# Apparent sublimation enthalpy of a polyatomic element

**Result.** Let a pure condensed element X be in equilibrium with an ideal vapour of molecules X$_n$, and let the effect of pressure on the condensed phase be neglected. Along the saturation line

$$-R\,\frac{d\ln P}{d(1/T)}=\sum_n x_n\,\Delta H_n\equiv H_{\rm app}.$$

The apparent enthalpy $H_{\rm app}$ is the mean of the formation enthalpies of the vapour molecules, weighted with their mole fractions at the temperature where the slope is taken. It refers to one mole of vapour molecules. For a liquid source it is an apparent vaporization enthalpy, and the formula is the same.

**Conventions.**

- $p_n$ is the partial pressure of X$_n$. The vapour contains no other gas, so $P=\sum_n p_n$ and $x_n=p_n/P$.
- $\mu_c$, $h_c$ and $v_c$ are the chemical potential, enthalpy and volume of the condensed phase per mole of atoms. $\mu_n$ and $h_n$ belong to one mole of molecules X$_n$.
- $\Delta H_n=h_n-n\,h_c$ is the enthalpy to form one mole of X$_n$ from the condensed phase.
- $\tau=1/T$, and $\bar n=\sum_n n\,x_n$ is the mean number of atoms per vapour molecule.
- The condensed element remains one phase, in internal equilibrium, over the temperatures considered.
- In Problems 1 to 4, $\mu_c$ is a function of $T$ alone. Problem 5 removes this premise.

## Problem 1. The slope for one molecule

Show that each partial pressure obeys

$$\frac{d\ln p_n}{d\tau}=-\frac{\Delta H_n}{R},$$

and that for $\Delta H_n$ independent of temperature

$$p_n(T)=p_n(T_0)\exp\!\left[-\frac{\Delta H_n}{R}\left(\frac1T-\frac1{T_0}\right)\right].$$

**Solution.** The equilibrium $n\,\mathrm{X(c)}\rightleftharpoons \mathrm{X}_n\mathrm{(g)}$ requires $n\mu_c=\mu_n$. For an ideal vapour with standard pressure $p^\circ$ this reads

$$n\,\mu_c(T)=\mu_n^\circ(T)+RT\ln\frac{p_n}{p^\circ}.$$

Divide by $T$ and differentiate with respect to $\tau$. The derivative of $\mu/T$ follows from $d\mu/dT=-s$ and $\mu=h-Ts$:

$$\frac{d(\mu/T)}{dT}=-\frac{s}{T}-\frac{\mu}{T^2}=-\frac{h}{T^2},\qquad d\tau=-\frac{dT}{T^2},\qquad \frac{d(\mu/T)}{d\tau}=h.$$

This applies to $\mu_c$ and to $\mu_n^\circ$. The enthalpy of an ideal gas does not depend on pressure, so the standard enthalpy equals $h_n$. Hence

$$n\,h_c=h_n+R\,\frac{d\ln p_n}{d\tau},$$

which is the first claim. Integration from $1/T_0$ to $1/T$ at constant $\Delta H_n$ gives the second.

## Problem 2. The slope of the total pressure

Show that $-R\,d\ln P/d\tau=\sum_n x_n\Delta H_n$, although the composition of the vapour changes along the saturation line. Show also that $H_{\rm app}$ lies between the smallest and the largest $\Delta H_n$ of the molecules present.

**Solution.** Differentiate the sum of the partial pressures and use Problem 1:

$$\frac{dP}{d\tau}=\sum_n p_n\frac{d\ln p_n}{d\tau}=-\frac1R\sum_n p_n\,\Delta H_n.$$

Division by $P$ turns $p_n/P$ into $x_n$ and gives the result.

The change of composition is contained in this derivation. To see where it goes, write $\ln p_n=\ln x_n+\ln P$, multiply the derivative by $x_n$ and sum:

$$\sum_n x_n\frac{d\ln p_n}{d\tau}=\sum_n\frac{dx_n}{d\tau}+\frac{d\ln P}{d\tau}.$$

Since $\sum_n x_n=1$, the first sum on the right vanishes. The shifts of the mole fractions cancel in the slope at any one temperature.

The weights $x_n$ are positive and add up to 1. Their mean of the $\Delta H_n$ therefore cannot lie outside the range of the $\Delta H_n$.

## Problem 3. Heat and slope per atom

Vapour of the equilibrium composition is formed at constant $T$ and $P$. Show that the heat absorbed per mole of atoms is $H_{\rm app}/\bar n$.

Let $\Pi=\sum_n n\,p_n$, so that the vapour holds $\Pi/(RT)$ moles of atoms per volume. Show that

$$-R\,\frac{d\ln\Pi}{d\tau}=\sum_n y_n\,\Delta H_n,\qquad y_n=\frac{n\,x_n}{\bar n},$$

and that this atom-weighted enthalpy differs from $H_{\rm app}$ by

$$\sum_n y_n\Delta H_n-H_{\rm app}=\frac1{\bar n}\sum_n x_n\,(n-\bar n)(\Delta H_n-H_{\rm app}).$$

**Solution.** One mole of vapour molecules contains $x_n$ moles of each X$_n$. Its formation takes up $\sum_n x_n\Delta H_n=H_{\rm app}$ and consumes $\sum_n n\,x_n=\bar n$ moles of atoms. At constant pressure the heat equals the enthalpy change, so the heat per mole of atoms is $H_{\rm app}/\bar n$.

For the atom content, Problem 1 gives

$$\frac{d\Pi}{d\tau}=-\frac1R\sum_n n\,p_n\,\Delta H_n.$$

Dividing by $\Pi=\bar nP$ produces the weights $y_n$.

For the difference, expand the product on the right of the last claim. Because $\sum_n x_n(\Delta H_n-H_{\rm app})=0$, the part with $\bar n$ drops out, and

$$\frac1{\bar n}\sum_n x_n\,n\,(\Delta H_n-H_{\rm app})=\sum_n y_n\Delta H_n-H_{\rm app}.$$

The slope of $\ln P$ and the slope of $\ln\Pi$ thus agree when $n$ and $\Delta H_n$ are uncorrelated in the vapour. A vapour of one kind of molecule is a special case.

## Problem 4. Change of the apparent enthalpy with temperature

Let $\Delta C_n=d\Delta H_n/dT$. Show that

$$\frac{dH_{\rm app}}{dT}=\sum_n x_n\,\Delta C_n+\frac{\sigma^2}{RT^2},\qquad \sigma^2=\sum_n x_n(\Delta H_n-H_{\rm app})^2.$$

For constant $\Delta H_n$, show that a straight extrapolation of $\ln P$ against $1/T$ from $T_0$ cannot overestimate the pressure:

$$P(T)\ge P(T_0)\exp\!\left[-\frac{H_{\rm app}(T_0)}{R}\left(\frac1T-\frac1{T_0}\right)\right].$$

**Solution.** From $x_n=p_n/P$ and Problems 1 and 2,

$$\frac{dx_n}{d\tau}=x_n\left(\frac{d\ln p_n}{d\tau}-\frac{d\ln P}{d\tau}\right)=-\frac{x_n}{R}\,(\Delta H_n-H_{\rm app}).$$

With $d\tau/dT=-1/T^2$ this becomes

$$\frac{dx_n}{dT}=\frac{x_n}{RT^2}\,(\Delta H_n-H_{\rm app}).$$

On heating, the mole fraction grows for those molecules whose formation enthalpy exceeds the mean. Now differentiate $H_{\rm app}=\sum_n x_n\Delta H_n$:

$$\frac{dH_{\rm app}}{dT}=\sum_n x_n\Delta C_n+\frac1{RT^2}\sum_n x_n(\Delta H_n-H_{\rm app})\,\Delta H_n.$$

In the last sum, $\Delta H_n$ may be replaced by $\Delta H_n-H_{\rm app}$, because the added term is proportional to $\sum_n x_n(\Delta H_n-H_{\rm app})=0$. The sum is then $\sigma^2$.

For the inequality, let $\delta=1/T-1/T_0$ and take the $x_n$ at $T_0$. The integrated form of Problem 1 gives

$$\frac{P(T)}{P(T_0)}=\sum_n x_n\,e^{-\Delta H_n\delta/R}.$$

The exponential function is convex. By Jensen's inequality, its mean is at least its value at the mean argument, $e^{-H_{\rm app}\delta/R}$. For $T\neq T_0$, equality requires that all molecules present have the same $\Delta H_n$.

## Problem 5. Volume of the condensed phase

Let the condensed phase be under the pressure $P$ of its own vapour, and let $\mu_c$ depend on $T$ and $P$. Show that for $\varphi<1$

$$-R\,\frac{d\ln P}{d\tau}=\frac{\sum_n x_n\Delta H_n}{1-\varphi},\qquad \varphi=\frac{\bar n\,v_c\,P}{RT},$$

where $\Delta H_n$ is taken with $h_c$ at the saturation pressure.

**Solution.** The derivative of $\mu_c/T$ with respect to $\tau$ at constant pressure is $h_c$, and its derivative with respect to $P$ at constant temperature is $v_c/T$. The equilibrium condition of Problem 1, divided by $T$, now has the differential

$$n\,h_c\,d\tau+\frac{n\,v_c}{T}\,dP=h_n\,d\tau+R\,d\ln p_n.$$

Multiply by $x_n$ and sum. As in Problem 2, $\sum_n x_n\,d\ln p_n=d\ln P$. With $dP=P\,d\ln P$,

$$\left(R-\frac{\bar n\,v_c\,P}{T}\right)d\ln P=-\sum_n x_n\Delta H_n\,d\tau.$$

The bracket is $R(1-\varphi)$, which proves the claim.

The quantity $\varphi$ is the volume of $\bar n$ moles of condensed atoms divided by the volume $RT/P$ of the mole of vapour that they form. The result of Problem 2 is the limit $\varphi\to0$.

## Problem 6. Liquid sulfur source at 500 K

A model of a liquid sulfur source has a vapour of S$_2$, S$_6$, S$_7$ and S$_8$. The partial pressures at 500 K and the formation enthalpies from the liquid are assumed parameters:

| Molecule | assumed $p_n$ (Pa) | assumed $\Delta H_n$ (kJ/mol) |
|---|---|---|
| S$_2$ | 1 | 120 |
| S$_6$ | 150 | 85 |
| S$_7$ | 100 | 90 |
| S$_8$ | 450 | 80 |

The $\Delta H_n$ are taken as independent of temperature, and the liquid has an assumed volume of 20 cm³ per mole of atoms. Find

1. the apparent vaporization enthalpy and the slope of $\ln P$ against $1/T$;
2. the heat per mole of atoms, and the flow of sulfur atoms that 0.1 W of evaporation heat sustains;
3. the temperature change that alters the pressure by 1 %, to first order;
4. the error of a straight extrapolation to 550 K;
5. the correction for the volume of the liquid.

**Solution.** All results below are those of the model.

**1. Apparent enthalpy.** The total pressure is 701 Pa. Dividing the partial pressures by it gives the weights, and each weight times its enthalpy gives a contribution to $H_{\rm app}$:

| Molecule | $x_n$ | $x_n\Delta H_n$ (kJ/mol) |
|---|---|---|
| S$_2$ | 0.00143 | 0.171 |
| S$_6$ | 0.214 | 18.2 |
| S$_7$ | 0.143 | 12.8 |
| S$_8$ | 0.642 | 51.4 |

The sum of the last column is $H_{\rm app}=$ 82.6 kJ per mole of vapour molecules. The slope $d\ln P/d(1/T)=-H_{\rm app}/R$ has the magnitude 9930 K. S$_2$ has the largest formation enthalpy of the four, but its small mole fraction gives it the smallest contribution.

**2. Heat per atom.** The mean molecule contains $\bar n=$ 7.42 atoms. By Problem 3 the heat of evaporation is $H_{\rm app}/\bar n=$ 11.1 kJ per mole of atoms. If the vapour leaves with its equilibrium composition and the whole 0.1 W goes into evaporation at constant $T$ and $P$, the flow is 8.99 × 10⁻⁶ mol of atoms per second.

The slope of the atom content $\ln\Pi$ corresponds to 82.2 kJ/mol. It is smaller than $H_{\rm app}$, because $n$ and $\Delta H_n$ are negatively correlated in this vapour.

**3. Temperature control.** From $d\tau=-dT/T^2$,

$$\frac{d\ln P}{dT}=\frac{H_{\rm app}}{RT^2},$$

which is 0.0397 per kelvin. A pressure change of 1 % corresponds to a temperature change of 0.252 K.

**4. Extrapolation.** The spread of the formation enthalpies is $\sigma=$ 3.92 kJ/mol. With $\Delta C_n=0$, Problem 4 gives $dH_{\rm app}/dT=\sigma^2/(RT^2)=$ 7.40 J/(mol K).

At 550 K the sum of the four partial pressures is 4280 Pa. The straight line with the slope at 500 K gives 4263 Pa. It is too low by 0.39 %, with the sign that Problem 4 requires.

The plot below shows how far the straight line falls short of the summed partial pressures, as a percentage of that sum, when the temperature reached by the extrapolation is varied. The formation enthalpies and the partial pressures at 500 K are held at their tabulated values. The shortfall is zero at 500 K, where the line is tangent, and grows on both sides, so the line underestimates the pressure on cooling as well as on heating.

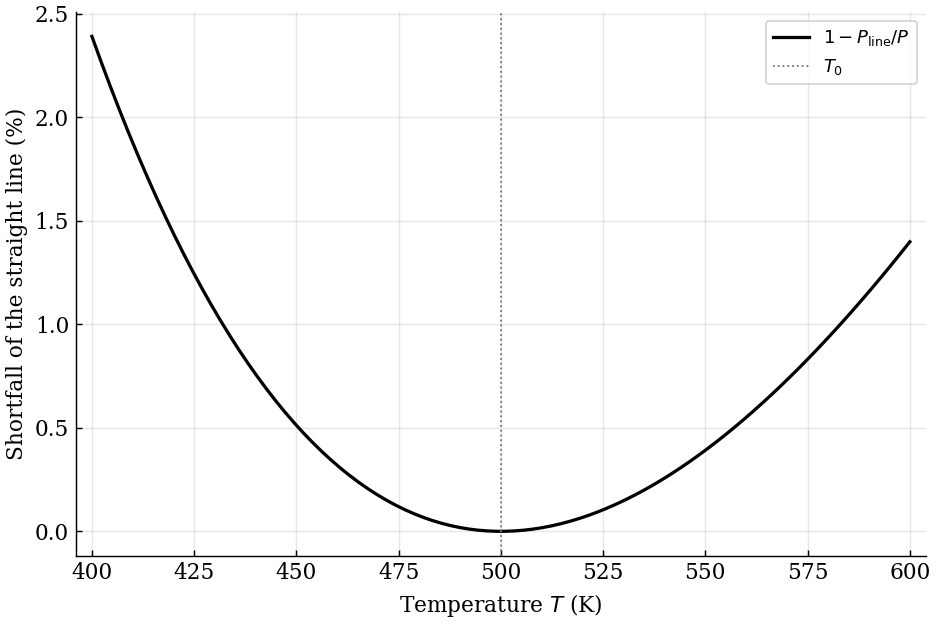

**5. Volume of the liquid.** Problem 5 gives $\varphi=$ 2.50 × 10⁻⁵. With the tabulated $\Delta H_n$ taken at the saturation pressure, division by $1-\varphi$ raises the apparent enthalpy by 2.07 J/mol. The apparent vaporization enthalpy of the model source remains 82.6 kJ/mol to the figures shown.